# A wave packet in a chain with and without rigid pairs

A model chain repeats four atoms, joined by harmonic springs, in every cell of length $a$. In a second calculation, the two stiffest springs are made rigid. We follow one packet of branch 1 vibrations along each chain. Its speed is proportional to the slope of the magenta curve in (a) at its central wave vector $q$.

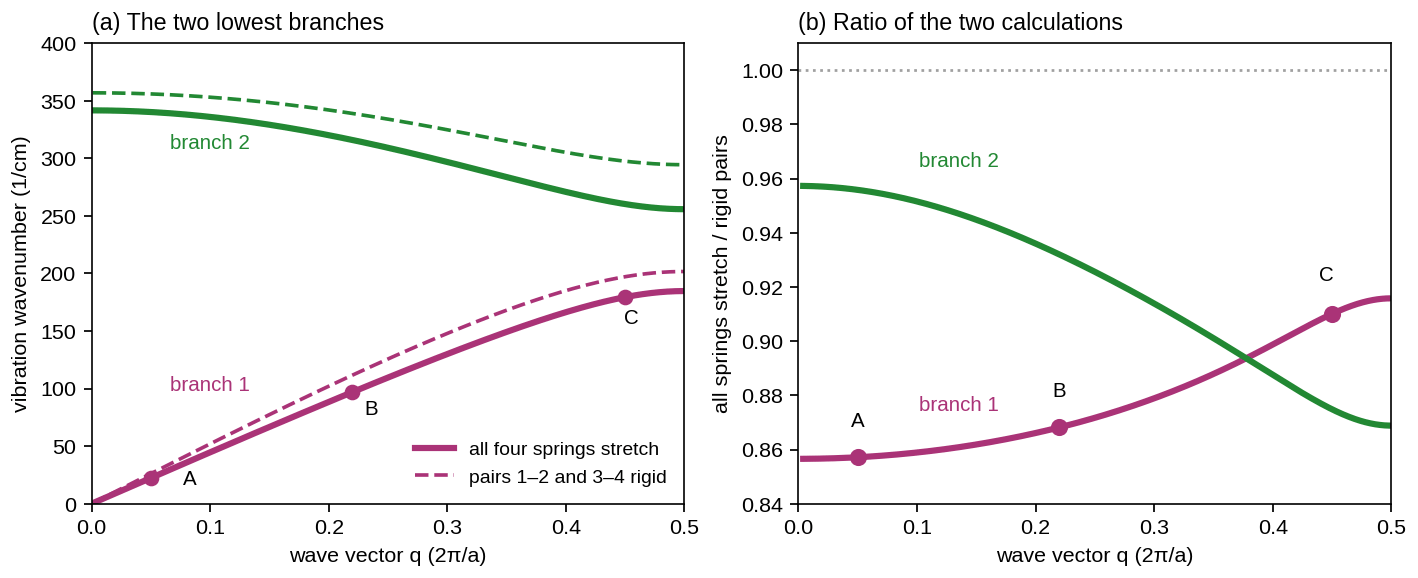

Read the solid curve in (a) to ±2 cm⁻¹ and the magenta ratio $\rho$ in (b) to ±0.002. The distance up to the dashed curve is then $f(1/\rho-1)$, where $f$ is the solid curve's wavenumber. This is sharper than subtracting two readings from (a).

| $q$ ($2\pi/a$) | $f$ (cm⁻¹) | $\rho$ | gap (cm⁻¹) |
|---|---|---|---|
| 0.05 (A) | 22 | 0.857 | 3.7 |
| 0.22 (B) | 97 | 0.868 | 14.8 |
| 0.40 | 166 | 0.899 | 18.6 |
| 0.45 (C) | 179 | read it at C | work it out |
| 0.50 | 185 | 0.916 | 17.0 |

The last two printed gaps are uncertain by about 0.6 each, so the decrease between them is real.

Launch the packet at A. Its wavelength is 20 cells, so within a cell all the springs carry nearly the same force, and each stretches in proportion to $1/k$, with $k$ its stiffness. The two stiff springs supply 27% of the total stretch. Making them rigid removes that share, which gives a speed ratio of $\sqrt{1-0.27}\approx0.85$, close to the flat left end of the magenta curve in (b). While the packet in the rigid-pair chain crosses 100 cells, ours crosses about 86.

Now launch it at C. Your gap there should fall between its neighbours: the dashed curve is climbing more slowly than the solid one. Our packet now leads, although its frequency is still lower and its chain is softer. The lead changes hands where the gap is widest, because there the two slopes are equal.